# The potential of a single orbital from its density

## Premises and statement

A normalised orbital $\varphi(\mathbf r,t)$ is occupied by $N$ electrons: one electron ($N=1$), or two of opposite spin ($N=2$). In units with $\hbar=m=1$ it obeys

$$i\,\partial_t\varphi=-\tfrac12\nabla^2\varphi+v_s\,\varphi , \tag{1}$$

where $v_s(\mathbf r,t)$ is a real, multiplicative potential energy and there is no vector potential. The density and the particle current are

$$n=N|\varphi|^2,\qquad \mathbf j=N\,\mathrm{Im}\,(\varphi^*\nabla\varphi).$$

For $N=2$, $v_s$ is the Kohn–Sham potential of a two-electron system of density $n$ whose Kohn–Sham state is one doubly occupied orbital. Three premises hold throughout the time interval considered.

1. The domain $D$ is connected and simply connected. It may be the whole line, plane or space.
2. The orbital and the potential are smooth, and $n>0$ inside $D$.
3. No current crosses the walls of $D$, if it has any, and the kinetic energy $\tfrac N2\int|\nabla\varphi|^2$ is finite.

Since $|\mathbf j|^2\le nN|\nabla\varphi|^2$, the third premise makes $\int|\mathbf j|^2/n$ finite.

The result to be derived is that $\varphi=\sqrt{n/N}\,e^{i\alpha}$ and

$$v_s=\frac{\nabla^2\sqrt n}{2\sqrt n}-\partial_t\alpha-\frac12|\nabla\alpha|^2 , \tag{2}$$

where $\alpha$ solves

$$\nabla\cdot(n\nabla\alpha)=-\partial_t n . \tag{3}$$

Under the premises, the density fixes $\alpha$ up to a function $c(t)$, and therefore fixes $v_s$ up to a function of time.

## A lemma on flows

Both derivations use the following fact of vector calculus, which makes no reference to Eq. (1).

**Lemma.** Let $\mathbf w$ be a smooth, curl-free field on $D$ with $\nabla\cdot(n\mathbf w)=0$, with no flux $n\mathbf w$ through the walls, and with $\int n|\mathbf w|^2$ finite. Then $\mathbf w=0$.

Because $D$ is simply connected, $\mathbf w=\nabla\beta$ with a single-valued $\beta$. Take a smooth cutoff $h_R$ between 0 and 1 that equals 1 for $|\mathbf r|<R$, vanishes for $|\mathbf r|>2R$, and satisfies $|\nabla h_R|\le C/R$ with a constant $C$. Multiply $\nabla\cdot(n\mathbf w)=0$ by $h_R\arctan\beta$ and integrate by parts. The wall term vanishes, leaving

$$\int_D h_R\,\frac{n|\mathbf w|^2}{1+\beta^2}=-\int_D \arctan\beta\;n\,\mathbf w\cdot\nabla h_R\;\le\;\frac{\pi C}{2R}\,\sqrt N\left(\int_D n|\mathbf w|^2\right)^{1/2}.$$

The bound uses $|\arctan\beta|<\pi/2$, the Cauchy–Schwarz inequality and $\int n=N$. The right side tends to zero as $R\to\infty$. The integrand on the left is non-negative and $n>0$, so $\mathbf w=0$.

## First derivation: polar form of the orbital

A smooth complex function without zeros on a simply connected domain has a smooth, single-valued phase. We may therefore write $\varphi=Ae^{i\alpha}$ with $A=\sqrt{n/N}>0$ and real $\alpha$. Its derivatives are

$$\partial_t\varphi=\left(\partial_tA+iA\,\partial_t\alpha\right)e^{i\alpha},$$

$$\nabla^2\varphi=\left(\nabla^2A-A|\nabla\alpha|^2+2i\,\nabla A\cdot\nabla\alpha+iA\,\nabla^2\alpha\right)e^{i\alpha}.$$

Since $\varphi$ does not vanish, Eq. (1) can be solved for the potential by division, $v_s=(i\,\partial_t\varphi+\tfrac12\nabla^2\varphi)/\varphi$. Inserting the derivatives gives

$$v_s=\frac{\nabla^2A}{2A}-\partial_t\alpha-\frac12|\nabla\alpha|^2+i\left[\frac{\partial_tA}{A}+\frac{\nabla A\cdot\nabla\alpha}{A}+\frac12\nabla^2\alpha\right].$$

With $\partial_tA/A=\partial_tn/(2n)$ and $\nabla A/A=\nabla n/(2n)$ this becomes

$$v_s=\frac{\nabla^2\sqrt n}{2\sqrt n}-\partial_t\alpha-\frac12|\nabla\alpha|^2+\frac{i}{2n}\Big[\partial_tn+\nabla\cdot(n\nabla\alpha)\Big]. \tag{4}$$

The potential is real, so the bracket vanishes, which is Eq. (3). The real part is Eq. (2). The occupation $N$ has cancelled from both.

Now let two orbitals with phases $\alpha_1$ and $\alpha_2$ have the same density at all times. Their currents are $n\nabla\alpha_1$ and $n\nabla\alpha_2$. By Eq. (3) and the third premise, $\mathbf w=\nabla(\alpha_1-\alpha_2)$ meets the conditions of the lemma and vanishes. Since $D$ is connected, $\alpha_1-\alpha_2=c(t)$. By Eq. (2) the two potentials differ by $-\dot c(t)$, where a dot denotes a time derivative.

The steps can be reversed. Given a smooth positive density and a smooth solution $\alpha$ of Eq. (3), the identity (4) shows that $\sqrt{n/N}\,e^{i\alpha}$ solves Eq. (1) with the real potential (2).

## Second derivation: local balance of momentum

This route introduces no phase of the orbital. It finds the force from the equations of motion of the density and the current.

### Balance equations

Define the density matrix $\rho=N\varphi(\mathbf r_1,t)\,\varphi^*(\mathbf r_2,t)$. It obeys the von Neumann equation

$$i\,\partial_t\rho=\left[-\tfrac12\left(\nabla_1^2-\nabla_2^2\right)+v_s(\mathbf r_1,t)-v_s(\mathbf r_2,t)\right]\rho .$$

Put $\mathbf r_1=\mathbf r+\mathbf s/2$ and $\mathbf r_2=\mathbf r-\mathbf s/2$. Write $\partial_k=\partial/\partial r_k$ and $\partial_{s_k}=\partial/\partial s_k$, and sum over repeated indices. Then $\nabla_1^2-\nabla_2^2=2\,\partial_l\partial_{s_l}$, and

$$i\,\partial_t\rho=-\partial_l\partial_{s_l}\rho+\left[v_s(\mathbf r+\mathbf s/2,t)-v_s(\mathbf r-\mathbf s/2,t)\right]\rho . \tag{5}$$

The density, the current and the momentum-flux tensor are the first coefficients of the expansion of $\rho$ in $\mathbf s$:

$$n=\rho\big|_{\mathbf s=0},\qquad j_k=-i\,\partial_{s_k}\rho\big|_{\mathbf s=0},\qquad \Pi_{kl}=-\partial_{s_k}\partial_{s_l}\rho\big|_{\mathbf s=0}.$$

The bracket in Eq. (5) vanishes at $\mathbf s=0$, and its derivative with respect to $s_k$ there is $\partial_kv_s$. Equation (5) and its first derivative, both taken at $\mathbf s=0$, thus give

$$\partial_tn+\partial_lj_l=0,\qquad \partial_tj_k+\partial_l\Pi_{kl}=-n\,\partial_kv_s . \tag{6}$$

### Closure for one orbital

For one nodeless orbital, $\ln\rho$ is locally the sum of a function of $\mathbf r+\mathbf s/2$ and a function of $\mathbf r-\mathbf s/2$. Any such sum satisfies

$$\partial_{s_k}\partial_{s_l}\ln\rho=\tfrac14\,\partial_k\partial_l\ln\rho,\qquad \partial_k\partial_{s_l}\ln\rho=\partial_l\partial_{s_k}\ln\rho .$$

Introduce the velocity $\mathbf u=\mathbf j/n$. At $\mathbf s=0$ we have $\partial_{s_k}\ln\rho=iu_k$ and $\partial_{s_k}\partial_{s_l}\ln\rho=-\Pi_{kl}/n+u_ku_l$. The two identities become

$$\Pi_{kl}=n\,u_ku_l-\frac n4\,\partial_k\partial_l\ln n,\qquad \partial_ku_l=\partial_lu_k . \tag{7}$$

The momentum flux is therefore fixed by $n$ and $\mathbf u$, and the flow is curl-free.

### The force and its integral

Insert Eq. (7) into the momentum balance. By the continuity equation and the vanishing curl, the terms containing the velocity combine to

$$\partial_t(nu_k)+\partial_l(nu_ku_l)=n\left(\partial_tu_k+u_l\,\partial_lu_k\right)=n\left(\partial_tu_k+\tfrac12\,\partial_k|\mathbf u|^2\right).$$

With $L=\ln n$, the remaining term of the flux gives

$$\frac1{4n}\,\partial_l\left(n\,\partial_k\partial_lL\right)=\partial_k\left(\frac14\nabla^2L+\frac18|\nabla L|^2\right)=\partial_k\,\frac{\nabla^2\sqrt n}{2\sqrt n}.$$

Dividing the momentum balance by $n$ now yields

$$\nabla v_s=\nabla\left(\frac{\nabla^2\sqrt n}{2\sqrt n}-\frac12|\mathbf u|^2\right)-\partial_t\mathbf u . \tag{8}$$

Two velocity fields belonging to the same density history are both curl-free and both obey $\nabla\cdot(n\mathbf u)=-\partial_tn$. With the third premise their difference meets the conditions of the lemma. The density thus fixes $\mathbf u$, and through Eq. (8) it fixes the force.

On a simply connected domain $\mathbf u=\nabla\alpha$, with a velocity potential $\alpha$ defined up to $c(t)$. The continuity equation becomes Eq. (3). Equation (8) integrates to Eq. (2) plus a function of time, which can be absorbed in $\dot c$.

The state is recovered as well. Because $\rho$ factorises, $\nabla_1\ln\rho$ does not depend on $\mathbf r_2$. It equals its value on the diagonal, $\nabla n/(2n)+i\mathbf u$, taken at $\mathbf r_1$. Integration from $\mathbf r_2$ to $\mathbf r_1$ gives

$$\rho=\sqrt{n(\mathbf r_1,t)\,n(\mathbf r_2,t)}\;e^{i[\alpha(\mathbf r_1,t)-\alpha(\mathbf r_2,t)]},$$

which identifies the velocity potential with the phase of the orbital.

## A breathing Gaussian in a quantum wire

Model the wire as the line $-\infty<x<\infty$, with the transverse motion frozen and a parabolic band. Prescribe the density

$$n(x,t)=\frac{N}{\sqrt{2\pi}\,\sigma}\,e^{-x^2/(2\sigma^2)},$$

with a smooth root-mean-square width $\sigma(t)>0$. Differentiation gives $\partial_tn=-(\dot\sigma/\sigma)\,\partial_x(xn)$. Hence

$$u=\frac{\dot\sigma}{\sigma}\,x,\qquad \alpha=\frac{\dot\sigma}{2\sigma}\,x^2+c(t).$$

Continuity would also allow an extra uniform current $J(t)$. A nonzero $J$ makes $\int j^2/n\,dx$ diverge and is excluded by the third premise.

On the first route, the three terms of Eq. (2) are

$$\frac{\partial_x^2\sqrt n}{2\sqrt n}=\frac{x^2}{8\sigma^4}-\frac1{4\sigma^2},\qquad \partial_t\alpha=\left(\frac{\ddot\sigma}{\sigma}-\frac{\dot\sigma^2}{\sigma^2}\right)\frac{x^2}{2}+\dot c,\qquad \frac12(\partial_x\alpha)^2=\frac{\dot\sigma^2x^2}{2\sigma^2}.$$

The terms in $\dot\sigma^2$ cancel, and the choice $\dot c=-1/(4\sigma^2)$ sets $v_s(0,t)=0$.

On the second route, Eq. (7) gives $\Pi=n\,[u^2+1/(4\sigma^2)]$, and Eq. (6) gives

$$\partial_xv_s=-\frac{\partial_tj+\partial_x\Pi}{n}=\left(\frac1{4\sigma^4}-\frac{\ddot\sigma}{\sigma}\right)x .$$

Both routes lead to the same parabola. With $\hbar$ and the effective mass $m$ restored,

$$v_s=\frac12\,m\,\omega^2(t)\,x^2,\qquad \omega^2(t)=\frac{\hbar^2}{4m^2\sigma^4}-\frac{\ddot\sigma}{\sigma}. \tag{9}$$

The first term of $\omega^2$ describes the well whose ground state has the instantaneous density. The second supplies the acceleration of the flow.

Take $\sigma=\sigma_0(1+\epsilon\sin\Omega t)$ with $0<\epsilon<1$, and define $\omega_0=\hbar/(2m\sigma_0^2)$. Then

$$\frac{\omega^2}{\omega_0^2}=\frac1{(1+\epsilon\sin\Omega t)^4}+\frac{\Omega^2}{\omega_0^2}\,\frac{\epsilon\sin\Omega t}{1+\epsilon\sin\Omega t}. \tag{10}$$

To first order in $\epsilon$, $\omega^2-\omega_0^2=\epsilon\,(\Omega^2-4\omega_0^2)\sin\Omega t$. At $\Omega=2\omega_0$ the breathing needs no modulation of $v_s$ in this order, so $2\omega_0$ is the resonance of the linear response of the width to $v_s$.

For a model wire with an assumed effective mass of 0.07 electron masses and a mean width $\sigma_0$ of 10 nm, $\hbar\omega_0$ is 5.44 meV. Choose $\epsilon$ = 0.2 and $\Omega/\omega_0$ = 4, which corresponds to a frequency $\Omega/2\pi$ of 5.26 THz. Equation (10) gives the following values at the turning points of the width.

| Instant | $\sigma$ (nm) | First term | Second term | $\omega^2/\omega_0^2$ |
|---|---|---|---|---|
| Widest | 12 | 0.482 | 2.667 | 3.149 |
| Narrowest | 8 | 2.441 | -4.000 | -1.559 |

At the narrowest instant $\omega^2$ is negative. The model's potential is then an inverted parabola, although the density remains a normalised Gaussian.

Equation (10) splits $\omega^2/\omega_0^2$ into two terms, which are plotted with their sum over one period for $\epsilon$ = 0.2 and $\Omega/\omega_0$ = 4. The first term is always positive and peaks when the density is narrowest, where the second is most negative because the contraction must be stopped and reversed. The second term outweighs the first over a finite interval around that instant, and the parabola is inverted throughout this interval.

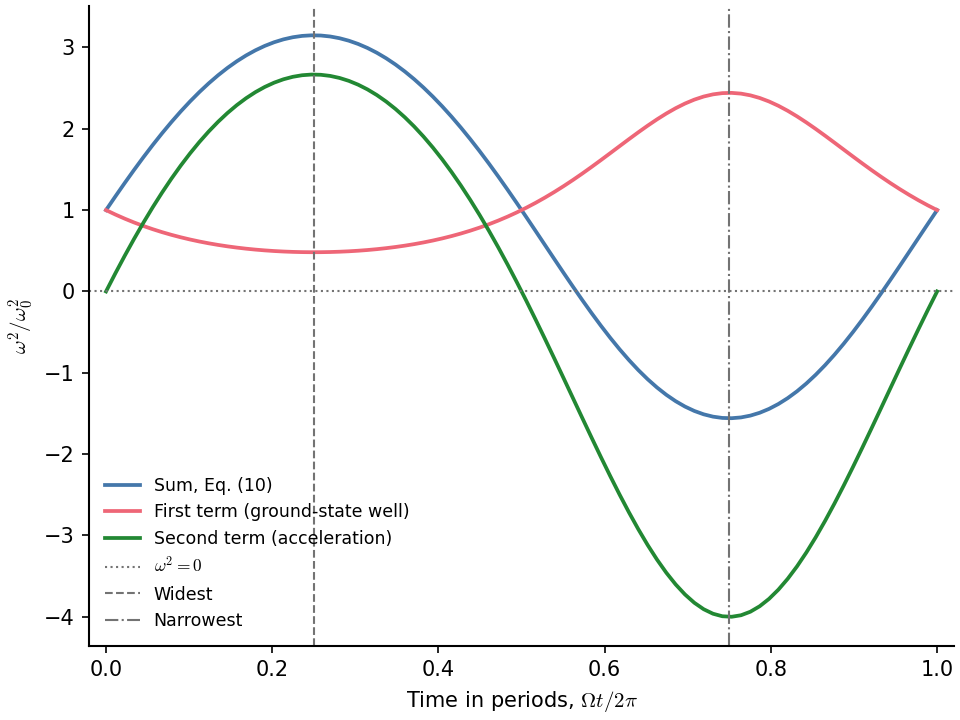

## What each route assumes

**The polar route** works with the wave function. It divides by $\varphi$, and the resulting identity (4) holds locally wherever $\varphi\neq0$. Simple connectedness enters in choosing a single-valued phase on all of $D$ and in the lemma. The route uses two spatial derivatives of the orbital and none of the potential. It yields $v_s$ itself and is reversible: whenever Eq. (3) has a smooth solution for which the orbital meets the third premise, it constructs a potential that produces the prescribed density.

**The momentum route** presupposes a state evolving in some potential and shows what the force must be. It uses one spatial derivative of the potential and three of the density. The balance equations (6) hold for any density matrix that obeys Eq. (5), including a sum over several orbitals. The restriction to one nodeless orbital enters in the closure (7) and the division by $n$. Like the identity (4), Eq. (8) is local and holds on any domain. Simple connectedness enters afterwards, in the lemma and in writing $\mathbf u=\nabla\alpha$.

**Both routes** rely on a multiplicative potential without a vector potential, and both take uniqueness from the lemma, with its conditions of zero wall flux and finite kinetic energy. At the initial time, $n$ and $\partial_tn$ then fix the orbital up to a constant phase. Among single-orbital states that meet the premises, a density history leaves no freedom in the initial state, so $v_s$ is a functional of the density with no separate initial-state dependence.

Simple connectedness cannot be dropped from this conclusion. On a ring, take a static, positive, nonuniform density. Continuity allows a uniform current $J$, with $\partial_x\alpha=J/n$. The orbital is single-valued if its phase advances by $2\pi\ell$ around the ring, with $\ell$ an integer. The identity (4), applied locally, then gives

$$J_\ell=\frac{2\pi\ell}{\oint dx/n},\qquad v_s=\frac{\partial_x^2\sqrt n}{2\sqrt n}-\frac{J_\ell^2}{2n^2}.$$

Initial states with different $|\ell|$ have the same density at all times, in potentials that differ by more than a constant.